\section{Br\o nsted law, statistical factors and kinetic equivalence in vinyl ether hydrolysis}

\subsection{Premises and conventions}

Ethyl vinyl ether, $\mathrm{S}=\mathrm{CH_2{=}CHOC_2H_5}$, is hydrolysed in a carboxylate buffer according to
\begin{equation}
\mathrm{CH_2{=}CHOC_2H_5+H_2O\longrightarrow CH_3CHO+C_2H_5OH}.
\end{equation}
Protonation at the terminal carbon gives the cation $\mathrm{SH^+}=\mathrm{CH_3CH{=}OC_2H_5^+}$. The buffer consists of an acid HA and its conjugate base $\mathrm{A^-}$. The derivation rests on the following premises.

\begin{enumerate}
\item Temperature, medium and activity coefficients are constant. The constant activity of water is absorbed in the rate constants.
\item The buffer is at equilibrium and in such excess over the substrate that $[\mathrm{HA}]$ and $[\mathrm{A^-}]$ stay constant.
\item HA has $p$ equivalent transferable protons. $\mathrm{A^-}$ has $q$ equivalent sites at which uptake of a proton restores HA.
\item Within the series of catalysts, activation Gibbs energies per site are linear in reaction Gibbs energies per site, with a common pre-exponential factor.
\end{enumerate}

The symbol $[\mathrm{X}]$ denotes the concentration of X divided by $1\ \mathrm{mol\,L^{-1}}$. Equilibrium constants are therefore pure numbers, and all rate constants, including those of second-order steps, have the unit $\mathrm{s^{-1}}$. The acid dissociation constants are
\begin{equation}
K_a=\frac{[\mathrm{H^+}][\mathrm{A^-}]}{[\mathrm{HA}]},\qquad
K_{\mathrm{SH}}=\frac{[\mathrm{H^+}][\mathrm{S}]}{[\mathrm{SH^+}]}.
\label{eq:constants}
\end{equation}

\subsection{Statistical factors}

Let $\kappa_d$ be the rate constant for loss of one particular proton from HA to the solvent, and $\kappa_a$ that for uptake of a proton at one particular site of $\mathrm{A^-}$. The total rate constants are $p\kappa_d$ and $q\kappa_a$, because equivalent events add. Detailed balance at equilibrium requires
\begin{equation}
p\,\kappa_d[\mathrm{HA}]=q\,\kappa_a[\mathrm{H^+}][\mathrm{A^-}].
\end{equation}
With the site constant $K_0=\kappa_d/\kappa_a$, this gives
\begin{equation}
K_a=\frac{p}{q}K_0,\qquad K_0=\frac{qK_a}{p}.
\label{eq:site}
\end{equation}
In the same way, a catalytic constant of HA is $p$ times its value per proton, and a catalytic constant of $\mathrm{A^-}$ is $q$ times its value per site. A monocarboxylic acid has $p=1$ and $q=2$, since either oxygen of the carboxylate group can take up the proton.

\subsection{The Br\o nsted law for acids and for bases}

Consider proton transfer from HA to S with rate constant $k_{\mathrm{HA}}$. Subtracting the dissociation of $\mathrm{SH^+}$ from that of HA gives the equilibrium constant per site, $K_0/K_{\mathrm{SH}}$, and hence
\begin{equation}
\Delta G_0=-RT\ln\frac{K_0}{K_{\mathrm{SH}}}.
\end{equation}
By premise 4, the activation Gibbs energy is $\Delta G^\ddagger=g_0+\alpha\,\Delta G_0$, with $g_0$ and $\alpha$ common to the series. With the common factor $Z$, which also contains the site counts of the substrate,
\begin{equation}
\frac{k_{\mathrm{HA}}}{p}=Z\,e^{-\Delta G^\ddagger/RT}
=Z\,e^{-g_0/RT}K_{\mathrm{SH}}^{-\alpha}\,K_0^{\alpha}.
\end{equation}
The factors in front of $K_0^\alpha$ do not depend on the catalyst. Calling their product $G_A$ and inserting Eq.~\eqref{eq:site} gives the Br\o nsted law for acids,
\begin{equation}
\frac{k_{\mathrm{HA}}}{p}=G_A\left(\frac{qK_a}{p}\right)^{\alpha},
\qquad
k_{\mathrm{HA}}=G_A\,p^{1-\alpha}q^{\alpha}K_a^{\alpha}.
\label{eq:acid}
\end{equation}

For a reaction of $\mathrm{SH^+}$ in which $\mathrm{A^-}$ accepts a proton, with rate constant $k_B$, the reference reaction is protonation of one site of $\mathrm{A^-}$. Its equilibrium constant is $1/K_0$ and its standard Gibbs energy is $RT\ln K_0$. A linear relation of slope $\beta$ then makes $k_B/q$ proportional to $K_0^{-\beta}$:
\begin{equation}
\frac{k_B}{q}=G_B\left(\frac{qK_a}{p}\right)^{-\beta}.
\label{eq:base}
\end{equation}

\subsection{Kinetic equivalence}

\paragraph{Mechanism A: general acid catalysis.} The slow step is
\begin{equation}
\mathrm{S+HA\longrightarrow SH^++A^-},
\label{eq:stepA}
\end{equation}
and every $\mathrm{SH^+}$ formed goes on rapidly to products. The rate is
\begin{equation}
v_A=k_{\mathrm{HA}}[\mathrm{HA}][\mathrm{S}].
\label{eq:rateA}
\end{equation}

\paragraph{Mechanism B: specific acid--general base catalysis.} Protonation of S stays at equilibrium. In the slow step, water adds to $\mathrm{SH^+}$ while $\mathrm{A^-}$ removes a proton:
\begin{equation}
\mathrm{SH^++H_2O+A^-\longrightarrow CH_3CH(OH)OC_2H_5+HA}.
\end{equation}
The hemiacetal goes on rapidly to products. The rate is $v_B=k_B[\mathrm{SH^+}][\mathrm{A^-}]$. Equation~\eqref{eq:constants} supplies $[\mathrm{SH^+}]=[\mathrm{H^+}][\mathrm{S}]/K_{\mathrm{SH}}$ and $[\mathrm{H^+}][\mathrm{A^-}]=K_a[\mathrm{HA}]$, so that
\begin{equation}
v_B=\frac{k_B}{K_{\mathrm{SH}}}[\mathrm{H^+}][\mathrm{A^-}][\mathrm{S}]
=k_B\frac{K_a}{K_{\mathrm{SH}}}[\mathrm{HA}][\mathrm{S}].
\label{eq:rateB}
\end{equation}
Equations~\eqref{eq:rateA} and \eqref{eq:rateB} are the same rate law if
\begin{equation}
k_{\mathrm{HA}}=k_B\frac{K_a}{K_{\mathrm{SH}}}.
\label{eq:equiv}
\end{equation}

The exponents follow by dividing Eq.~\eqref{eq:equiv} by $p$ and inserting Eq.~\eqref{eq:base}:
\begin{equation}
\frac{k_{\mathrm{HA}}}{p}
=\frac{k_B}{q}\,\frac{1}{K_{\mathrm{SH}}}\,\frac{qK_a}{p}
=\frac{G_B}{K_{\mathrm{SH}}}\left(\frac{qK_a}{p}\right)^{1-\beta}.
\end{equation}
Comparison with Eq.~\eqref{eq:acid} gives
\begin{equation}
\alpha=1-\beta,\qquad G_A=\frac{G_B}{K_{\mathrm{SH}}}.
\label{eq:main}
\end{equation}
The statistical factors of the two laws are thus mutually consistent.

\paragraph{Dependence on the buffer.} In mechanism B the unreacted substrate is $[\mathrm{S}]+[\mathrm{SH^+}]=[\mathrm{S}](1+[\mathrm{H^+}]/K_{\mathrm{SH}})$. The buffer-catalysed first-order rate constant referred to this total is
\begin{equation}
k_{\mathrm{buf}}^{B}=\frac{k_B(K_a/K_{\mathrm{SH}})[\mathrm{HA}]}{1+[\mathrm{H^+}]/K_{\mathrm{SH}}}.
\label{eq:total}
\end{equation}
Let $r=[\mathrm{HA}]/[\mathrm{A^-}]$ and $c=[\mathrm{HA}]+[\mathrm{A^-}]$. Then $[\mathrm{HA}]=rc/(1+r)$ and $[\mathrm{H^+}]=K_ar$. In the limit $[\mathrm{H^+}]/K_{\mathrm{SH}}\to0$, both mechanisms give
\begin{equation}
k_{\mathrm{buf}}=k_{\mathrm{HA}}\frac{r\,c}{1+r}.
\label{eq:buffer}
\end{equation}
In this limit, varying the buffer concentration or the buffer ratio does not distinguish the mechanisms.

\subsection{Forward and reverse directions of one proton transfer}

Let $k_r$ be the rate constant of the reverse of step~\eqref{eq:stepA}. At full equilibrium, detailed balance requires $k_{\mathrm{HA}}[\mathrm{S}][\mathrm{HA}]=k_r[\mathrm{SH^+}][\mathrm{A^-}]$. With Eq.~\eqref{eq:constants},
\begin{equation}
\frac{k_{\mathrm{HA}}}{k_r}=\frac{[\mathrm{SH^+}][\mathrm{A^-}]}{[\mathrm{S}][\mathrm{HA}]}=\frac{K_a}{K_{\mathrm{SH}}}.
\label{eq:db}
\end{equation}
Solving for $k_r$ and using Eq.~\eqref{eq:acid} gives
\begin{equation}
\frac{k_r}{q}=K_{\mathrm{SH}}\,\frac{p}{qK_a}\,\frac{k_{\mathrm{HA}}}{p}
=G_AK_{\mathrm{SH}}\left(\frac{qK_a}{p}\right)^{-(1-\alpha)}.
\end{equation}
The reverse direction therefore obeys a base law with exponent $1-\alpha$. Equations~\eqref{eq:equiv} and \eqref{eq:db} have the same form: the value of $k_B$ inferred from a given $k_{\mathrm{HA}}$ under mechanism B equals the value of $k_r$ inferred under mechanism A. The two constants nevertheless belong to different steps, addition of water in one case and return to the vinyl ether in the other.

\subsection{Numerical illustration}

The following numbers describe a model vinyl ether in model carboxylate buffers that obey the premises above. Two monocarboxylic acids, 1 and 2, have assumed values $\mathrm{p}K_a=-\lg K_a$ of 3.8 and 4.8, and assumed catalytic constants $k_{\mathrm{HA}}$ of 0.2 and 0.05 $\mathrm{s^{-1}}$. The cation has an assumed $K_{\mathrm{SH}}$ of 100.

Since $p$ and $q$ are the same for both acids, Eq.~\eqref{eq:acid} gives
\begin{equation}
\alpha=\frac{\ln(k_{\mathrm{HA},1}/k_{\mathrm{HA},2})}{\ln(K_{a,1}/K_{a,2})},
\end{equation}
which is 0.602. With $p=1$ and $q=2$, the prefactor $G_A$ is 25.6 $\mathrm{s^{-1}}$.

Read as mechanism B, the same data give $k_B=k_{\mathrm{HA}}K_{\mathrm{SH}}/K_a$. The values of $\lg(k_B/\mathrm{s^{-1}})$ are 5.10 for acid 1 and 5.50 for acid 2, so the weaker acid has the more reactive conjugate base. The exponent is
\begin{equation}
\beta=-\frac{\ln(k_{B,1}/k_{B,2})}{\ln(K_{a,1}/K_{a,2})},
\end{equation}
which is 0.398, in agreement with $\beta=1-\alpha$.

The plot below shows the decadic logarithms of $k_{\mathrm{HA}}$ and of the inferred $k_B$, each relative to its value for acid 1, against $\mathrm{p}K_a$ for monocarboxylic acids with $p=1$, $q=2$ and $K_{\mathrm{SH}}$ fixed at 100. The same data give a falling line of slope $-\alpha$, or −0.602, when read as mechanism A and a rising line of slope $\beta$, or 0.398, when read as mechanism B. The two slopes differ by exactly 1, which is the relation $\alpha+\beta=1$.

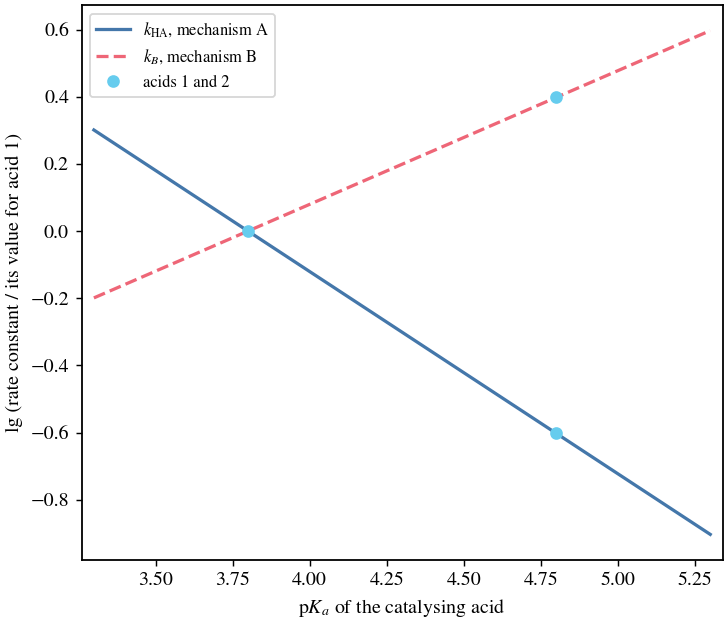

The statistical factors appear on comparing acid 2 with a symmetric dicarboxylic acid whose first dissociation constant is assumed to equal $K_{a,2}$. Its first proton transfer has $p=2$ and $q=2$. Equation~\eqref{eq:acid} predicts a catalytic constant of 0.0659 $\mathrm{s^{-1}}$, larger than that of acid 2 by the factor $2^{1-\alpha}$, which is 1.32.

Finally, take a buffer of acid 2 with $r=1$ and a total concentration of 0.4 $\mathrm{mol\,L^{-1}}$. Here $\lg([\mathrm{H^+}]/K_{\mathrm{SH}})$ is −6.80. Equation~\eqref{eq:buffer} for mechanism A and Eq.~\eqref{eq:total} for mechanism B give buffer-catalysed rate constants of 0.0100 and 0.0100 $\mathrm{s^{-1}}$. The relative difference between them is below one part in a million.